# Curvature of an elastic multilayer from its stiffness moments

**Conventions.** The axis $z$ is normal to the layers and points from the substrate to the films. The layers are bonded, linearly elastic and wide compared with the stack thickness. Away from the edges, strain and stress are equal in all in-plane directions, and the normal stress $\sigma_z$ is zero. Tension is positive. With small deflections and plane sections that stay plane, the in-plane strain measured from a flat reference state is

$$\varepsilon(z)=\varepsilon_0-\kappa z .$$

Material nearer the centre of curvature is shortened, so $\kappa>0$ means that the coated face is concave. The mismatch strain $e_m(z)$ is the elastic strain present at height $z$ when the stack is held in the reference state, $\varepsilon_0=\kappa=0$. With the biaxial modulus $M(z)>0$, the stress is

$$\sigma(z)=M(z)\,[\varepsilon_0-\kappa z+e_m(z)] .$$

## Problem 1. The modulus of one layer

A cubic crystal has its [001] axis along $z$. Find $M$ from $C_{11}$ and $C_{12}$, and evaluate it for molybdenum.

### Solution

Let the in-plane elastic strain be $e$ and the normal strain $e_z$.

**Predict:** which condition fixes $e_z$?

The free normal stress does: $C_{11}e_z+2C_{12}e=0$, so $e_z=-2C_{12}e/C_{11}$. The in-plane stress is then

$$\sigma=(C_{11}+C_{12})e+C_{12}e_z=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The compiled room-temperature values for bcc Mo, listed by Blaschke, are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa. They give $M_{\rm Mo}$ = 514 GPa for this orientation.

## Problem 2. Two balances, one curvature

No external force or moment acts on the stack. Find $\kappa$ in terms of

$$I_n=\int M z^n\,dz,\qquad J_n=\int M e_m z^n\,dz ,$$

where the integrals run through the whole stack, substrate included.

### Solution

There are two unknowns, $\varepsilon_0$ and $\kappa$.

**Predict:** which two integrals of the stress must vanish?

They are the force per width, $\int\sigma\,dz$, and the moment per width, $\int\sigma z\,dz$:

$$I_0\varepsilon_0-I_1\kappa+J_0=0,\qquad I_1\varepsilon_0-I_2\kappa+J_1=0 .$$

The first equation gives $\varepsilon_0=(I_1\kappa-J_0)/I_0$. Inserting this in the second and multiplying by $I_0$ gives

$$\boxed{\kappa=\frac{I_0J_1-I_1J_0}{I_0I_2-I_1^2}}$$

The division is allowed. With $\bar z=I_1/I_0$,

$$I_0\int M(z-\bar z)^2dz=I_0I_2-I_1^2 ,$$

and the left side is positive for a stack of finite thickness.

## Problem 3. What may be chosen freely?

Show that $\kappa$ is unchanged when (a) the origin of $z$ is moved and (b) the same constant $g$ is added to $e_m$ in every layer.

### Solution

**Predict:** a uniform mismatch strain changes the size of a free stack. Can it bend the stack?

(a) Replace $z$ by $z+c$. Then $I_0$ and $J_0$ stay the same, while

$$I_1\to I_1+cI_0,\quad J_1\to J_1+cJ_0,\quad I_2\to I_2+2cI_1+c^2I_0 .$$

In the numerator the two terms $cI_0J_0$ cancel. In the denominator the terms $2cI_0I_1$ and $c^2I_0^2$ cancel.

(b) Now $J_0\to J_0+gI_0$ and $J_1\to J_1+gI_1$. The numerator gains $gI_0I_1-gI_1I_0=0$. A uniform mismatch does not bend the stack.

We may therefore put $z=0$ at the substrate midplane and subtract the substrate's mismatch strain, if it is uniform, from every layer.

## Problem 4. From integrals to sums

Layer $i$ has thickness $h_i$, its middle at height $c_i$, and constant $M_i$ and $e_i$. Write the five moments as sums.

### Solution

**Predict:** in which moment does a layer's own thickness enter beyond the product $M_ih_i$?

Integrate from $c_i-h_i/2$ to $c_i+h_i/2$. The integrals of $1$, $z$ and $z^2$ are $h_i$, $h_ic_i$ and $h_i(c_i^2+h_i^2/12)$. The extra term appears in $I_2$:

$$I_0=\sum M_ih_i,\quad I_1=\sum M_ih_ic_i,\quad I_2=\sum M_ih_i\left(c_i^2+\tfrac{h_i^2}{12}\right),$$

$$J_0=\sum M_ie_ih_i,\qquad J_1=\sum M_ie_ih_ic_i .$$

## Problem 5. Thin films and the Stoney sum

The substrate has modulus $M_s$, thickness $h_s$ and zero mismatch strain. Scale all film thicknesses by a common small factor $\delta$, with everything else fixed. Find $\kappa$ to leading order and its first correction.

### Solution

Let sums now run over the films alone. Define the stress in the flat reference state, $\sigma_i=M_ie_i$, and the height $d_i=c_i-h_s/2$ of a layer's middle above the substrate surface. Also define

$$F=\sum\sigma_ih_i,\quad G=\sum\sigma_ih_id_i,\quad s=\frac{\sum M_ih_i}{M_sh_s},$$

and assume $F\ne0$. Here $F$ and $s$ are of order $\delta$, and $G$ is of order $\delta^2$. The moments are

$$I_0=M_sh_s(1+s),\qquad I_1=\tfrac12M_sh_s^2s+O(\delta^2),$$

$$I_2=\tfrac1{12}M_sh_s^3(1+3s)+O(\delta^2),\qquad J_0=F,\qquad J_1=\tfrac12Fh_s+G .$$

**Predict:** the films' stiffness $s$ enters both products in the numerator. Does it survive there at order $\delta^2$?

It does not: $I_0J_1$ and $I_1J_0$ both contain $\tfrac12M_sh_s^2sF$. What remains is

$$I_0J_1-I_1J_0=\tfrac12M_sh_s^2F+M_sh_sG+O(\delta^3).$$

In the denominator $I_1^2$ is of order $\delta^2$, so

$$I_0I_2-I_1^2=\tfrac1{12}M_s^2h_s^4\,[1+4s+O(\delta^2)] .$$

The quotient is

$$\kappa=\kappa_{\rm St}\left[1+\frac{2G}{Fh_s}-4s+O(\delta^2)\right],\qquad
\boxed{\kappa_{\rm St}=\frac{6}{M_sh_s^2}\sum_i\sigma_ih_i}$$

To leading order each film adds its own Stoney term, and the order of the layers does not matter. The order enters through $G$.

## Problem 6. A Mo/Si mirror on glass

A mirror has 40 periods on a glass plate. Each period is a Mo layer followed by a Si layer. Compute the curvature from the full formula and from the Stoney sum.

| Layer | Thickness | Biaxial modulus | Mismatch strain |
|---|---|---|---|
| Glass | 1 mm | 90 GPa (assumed) | 0 (reference) |
| Mo | 2.8 nm | 514 GPa (Problem 1) | 0.001 (assumed) |
| Si | 4.1 nm | 130 GPa (assumed) | −0.003 (assumed) |

The model assumes that every Mo layer has the [001] orientation and the bulk elastic constants of Problem 1. The curvatures below belong to this model.

### Solution

**Predict:** Mo is in tension and Si in compression. Which one decides the sign of the curvature?

Compare the products $\sigma_ih_i$, not the stresses alone. In the flat state:

- Mo: $\sigma$ = 514 MPa, so one layer contributes 1.44 N/m.
- Si: $\sigma$ = −390 MPa, so one layer contributes −1.60 N/m.

The Si contribution is larger in magnitude. All periods together give $F$ = −6.38 N/m, and the Stoney sum is

$\kappa_{\rm St}$ = −4.254 × 10⁻⁴ $\mathrm{m^{-1}}$.

For the full formula, let $\Lambda=h_{\rm Mo}+h_{\rm Si}$ and count periods by $j=0,\dots,N-1$. The layer middles lie at

$$c_{{\rm Mo},j}=\frac{h_s}{2}+j\Lambda+\frac{h_{\rm Mo}}2,\qquad c_{{\rm Si},j}=\frac{h_s}{2}+j\Lambda+h_{\rm Mo}+\frac{h_{\rm Si}}2 .$$

Put these in the sums of Problem 4, together with the substrate terms $M_sh_s$ in $I_0$ and $M_sh_s^3/12$ in $I_2$. The result is

$\kappa$ = −4.240 × 10⁻⁴ $\mathrm{m^{-1}}$.

The negative sign means that the coated face is convex, with a radius of curvature of 2360 m.

**Predict:** should the full curvature be larger or smaller in magnitude than the Stoney sum?

Problem 5 gives the two competing corrections. The lever-arm term $2G/(Fh_s)$ is 0.0341 percent, and the stiffness term $-4s$ is −0.351 percent. Their sum is −0.317 percent. The full formula gives $\kappa/\kappa_{\rm St}-1$ = −0.316 percent. The added stiffness outweighs the longer lever arm, so the full curvature is the smaller one in magnitude.

The full formula is compared with the Stoney sum and with the first correction of Problem 5, as the ratio $\kappa/\kappa_{\rm St}$ against the glass thickness $h_s$. The coating keeps its 40 periods of 2.8 nm Mo and 4.1 nm Si, and all moduli and mismatch strains stay as in the table. On thick glass all three agree closely; as the glass gets thinner, the full curvature falls below the Stoney sum, and the first correction overstates this reduction.

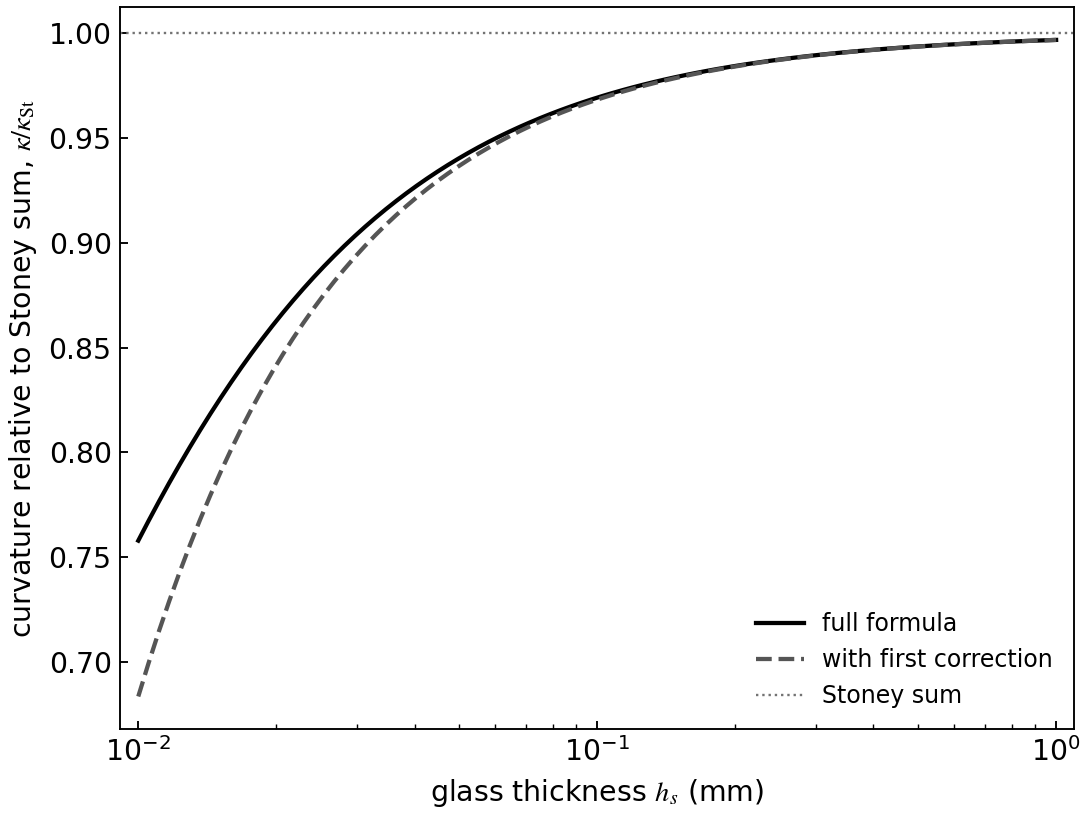

